# Exchange in a spin tetrahedron from the transposition class sum

## 1. Problem

Four spins 1/2 occupy the corners of a regular tetrahedron. Spins are in units of $\hbar$, and $\mathbf S=\sum_i\mathbf s_i$. The model has one isotropic exchange constant $J$ for all six pairs and one isotropic $g>0$, both independent of the field $B$:

$$H=J\sum_{i<j}\mathbf s_i\cdot\mathbf s_j+g\mu_BB\,S_z. \tag{1}$$

The data below are made for this exercise. $\Delta_1$ and $\Delta_2$ are the successive spacings of the three zero-field levels, counted from the bottom. $B_1$ and $B_2$ are the fields at which the zero-temperature magnetisation jumps. Reading errors are independent and Gaussian.

| Quantity | $k=1$ | $k=2$ | Standard error of each |
|---|---|---|---|
| $\Delta_k$ (meV) | 1.19 | 2.41 | $\sigma_\Delta$ = 0.02 |
| $B_k$ (T) | 9.6 | 19.3 | $\sigma_B$ = 0.1 |

The energy and field scales have independent calibration errors, with relative standard deviations $\tau_E$ = 1.0 % and $\tau_B$ = 0.5 %.

Find $J$ and $g$ with their errors, and test whether pair exchange accounts for the data.

## 2. Eigenvalue of the class sum

Let $P_{ij}$ exchange the states of sites $i$ and $j$ among $N$ sites, and put $C=\sum_{i<j}P_{ij}$. Conjugation permutes the transpositions, so $C$ commutes with the symmetric group $S_N$. By Schur's lemma it is a number $c_\lambda$ on the irreducible representation with row lengths $\lambda_1\ge\lambda_2\ge\dots$

Fix a Young tableau of shape $\lambda$. Let $y_+$ be the sum of its row permutations and $y_-$ the signed sum of its column permutations. The Young symmetriser $y_+y_-$ generates the representation $\lambda$, so

$$y_+Cy_-=c_\lambda\,y_+y_-.$$

Compare coefficients of the identity.

- In $y_+y_-$ the coefficient is 1, because the row and column groups share no other element.
- A transposition $t$ contributes to the left side if $t=uv$, with $u$ a row permutation and $v$ a column permutation.
- For a label $m$ fixed by $t$, the label $v(m)=u^{-1}(m)$ lies in both the column and the row of $m$, so it is $m$. Hence one of $u,v$ is $t$ and the other is the identity.

Thus a pair in one row contributes $+1$, a pair in one column $-1$, and any other pair 0. The box in row $p$ and column $q$ has $q-1$ boxes to its left and $p-1$ above it. It adds its *content* $q-p$:

$$c_\lambda=\sum_{(p,q)\in\lambda}(q-p)=\frac12\sum_p\lambda_p(\lambda_p-2p+1)=\frac{N(N-1)}{2}\,\frac{\chi_\lambda(2)}{f_\lambda}. \tag{2}$$

The last form is the trace of $C$ divided by the dimension $f_\lambda$, with $\chi_\lambda(2)$ the character of a transposition.

For $n$ states per site, the $U(n)$ generators are $E_{ab}=\sum_i(|a\rangle\langle b|)_i$. In $\sum_{ab}E_{ab}E_{ba}$ each site gives $n$ and each ordered pair of distinct sites gives $P_{ij}$. The quadratic Casimir operator is therefore

$$\sum_{ab}E_{ab}E_{ba}=nN+2C.$$

For $n=2$ the left side equals $2\mathbf S^2+N^2/2$, so

$$c_\lambda=S(S+1)+\frac{N(N-4)}{4}. \tag{3}$$

Equation (2) gives the same value for $\lambda=[N/2+S,\,N/2-S]$, the shape that Schur–Weyl duality pairs with spin $S$.

## 3. Forward model

For $N=4$, with $f_\lambda$ the number of standard tableaux:

| $\lambda$ | $S$ | Contents | $c_\lambda$ | $f_\lambda$ | $\chi_\lambda(2)$ | States $(2S+1)f_\lambda$ |
|---|---|---|---|---|---|---|
| $[2,2]$ | 0 | $0,1,-1,0$ | 0 | 2 | 0 | 2 |
| $[3,1]$ | 1 | $0,1,2,-1$ | 2 | 3 | 1 | 9 |
| $[4]$ | 2 | $0,1,2,3$ | 6 | 1 | 1 | 5 |

Since $\mathbf s_i\cdot\mathbf s_j=P_{ij}/2-1/4$, the eigenvalues of (1) with $S_z=M$ are

$$E(S,M)=\frac J2(c_\lambda-3)+g\mu_BBM. \tag{4}$$

For $J\le0$ the state $S=2$, $M=-2$ is lowest at every $B>0$. The jumps in the data therefore require $J>0$.

The spacings are then $J$ and $2J$. With rising field the ground level passes through $S=0,1,2$, with $M=-S$, and crossings occur at $g\mu_BB_k=\Delta_k$. Hence

$$\Delta_k=kJ,\qquad B_k=kB_0,\qquad B_0=\frac{J}{g\mu_B},\qquad k=1,2. \tag{5}$$

The spacings fix $J$, and the fields fix $J/g$.

## 4. Inversion

Both data pairs have the form $x_k=kx_0$ with a common error $\sigma$. Minimising $\sum_k(x_k-kx_0)^2/\sigma^2$ gives

$$x_0=\frac{x_1+2x_2}{5},\qquad \text{minimum}=\frac{(x_2-2x_1)^2}{5\sigma^2}. \tag{6}$$

The estimates are $J$ = 1.202 meV and $B_0$ = 9.64 T, so $g=J/(\mu_BB_0)$ = 2.154.

If (5) holds, $(x_2-2x_1)/(\sqrt5\,\sigma)$ is a standard Gaussian variable for each pair. The sum $X^2$ of the two minima then has a chi-square distribution with two degrees of freedom. Here $X^2$ = 0.65, and a larger value has probability $e^{-X^2/2}$ = 0.72. The data are consistent with the ratio $(6-2)/(2-0)=2$ set by the content sums.

The ground level passes from $S=0$ to $S=1$ at $B_0$ = 9.64 T and on to $S=2$ at $2B_0$ = 19.28 T, each within $\sigma_B$ of a measured jump (vertical lines). The figure shows the lowest level of each spin, $M=-S$, from (4) against the field, with $J$ = 1.202 meV and $g$ = 2.154. The zero-field spacings are $J$ and $2J$ while successive slopes differ by the same $g\mu_B$, so the second crossing lies at twice the field of the first.

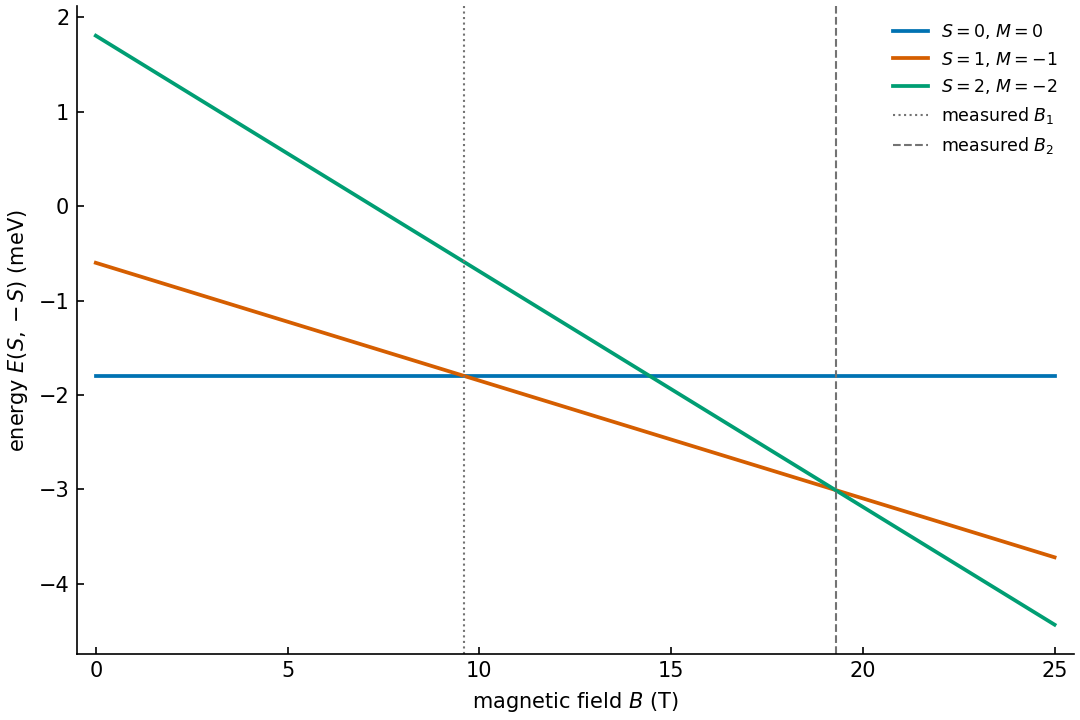

## 5. Propagation of errors

**Reading errors.** By (6), $\delta x_0=(\delta x_1+2\,\delta x_2)/5$, with variance $(1+4)\sigma^2/25=\sigma^2/5$. The errors of $J$ and $B_0$ are $\sigma_J=\sigma_\Delta/\sqrt5$ = 0.009 meV and $\sigma_0=\sigma_B/\sqrt5$ = 0.045 T.

To first order $\delta g/g=\delta J/J-\delta B_0/B_0$, and the two terms are independent. Therefore

$$\left(\frac{\sigma_g}{g}\right)^2=\left(\frac{\sigma_J}{J}\right)^2+\left(\frac{\sigma_0}{B_0}\right)^2,\qquad \operatorname{cov}(J,g)=\frac gJ\,\sigma_J^2. \tag{7}$$

This gives $\sigma_g$ = 0.019 and a correlation coefficient $\rho=(\sigma_J/J)/(\sigma_g/g)$ = 0.85. The spacings supply the larger share of the variance of $g$, namely $\rho^2$ = 72 %.

**Calibration errors.** Multiply all energies by $1+\epsilon_E$ and all fields by $1+\epsilon_B$. The form of (5) is preserved, so the ratio test cannot detect these factors. The estimates change as

$$J\to(1+\epsilon_E)J,\qquad g\to\frac{1+\epsilon_E}{1+\epsilon_B}\,g.$$

To first order this adds $\tau_E^2$ to the relative variance of $J$, and $\tau_E^2+\tau_B^2$ to that of $g$. With both kinds of error, model (1) has

**$J$ = (1.202 ± 0.015) meV and $g$ = 2.15 ± 0.03.**

## 6. What the data can distinguish

A zero-field Hamiltonian invariant under $S_4$ and spin rotations is, by Schur's lemma, a number on each of the three blocks of Section 3. It has two independent spacings, so one parameter besides $J$ can be determined.

**Three-site exchange.** Let $C_3$ be the sum of the eight 3-cycles. The antisymmetriser of three two-state sites vanishes. On each triple, the two 3-cycles therefore add up to the sum of the three transpositions minus 1. There are four triples and each pair lies in two, so

$$C_3=2C-4.$$

An added term $\eta C_3$ replaces $J$ by $J+4\eta$ and shifts all levels equally. The data cannot separate $\eta$ from $J$.

**Four-site exchange.** Add $KQ$, with the class sum $Q=P_{12}P_{34}+P_{13}P_{24}+P_{14}P_{23}$.

- For $S=2$ the states are symmetric, so $Q=3$.
- For $S=0$, each term leaves the product of singlets on pairs 12 and 34 unchanged, so $Q=3$.
- No term fixes any of the four states with one reversed spin, so $Q$ has zero trace on them. They span one $S=2$ state and three $S=1$ states, so $Q=-1$ for $S=1$.

With $\kappa=K/J$, the spacings are $\Delta_1=J(1-4\kappa)$ and $\Delta_2=J(2+4\kappa)$. For $J>0$ and $-1/8<\kappa<1/4$, the order $0<\Delta_1<\Delta_2$ is kept and $g\mu_BB_k=\Delta_k$ still holds. Either data pair gives

$$\kappa=\frac{x_2-2x_1}{4(x_1+x_2)},$$

in which the calibration factor cancels. Differentiating,

$$\delta\kappa=\frac{3(x_1\,\delta x_2-x_2\,\delta x_1)}{4(x_1+x_2)^2},\qquad \sigma_\kappa=\frac{3\sigma\sqrt{x_1^2+x_2^2}}{4(x_1+x_2)^2}. \tag{8}$$

The spacings give $\kappa$ = 0.0021 ± 0.0031, and the fields give 0.0009 ± 0.0019. These estimates are independent. Their mean with weights $w=1/\sigma_\kappa^2$ has variance $1/\sum w$ and is

**$K/J$ = 0.0012 ± 0.0016.**

This lies within one standard error of zero, so equal pair exchange accounts for the four data.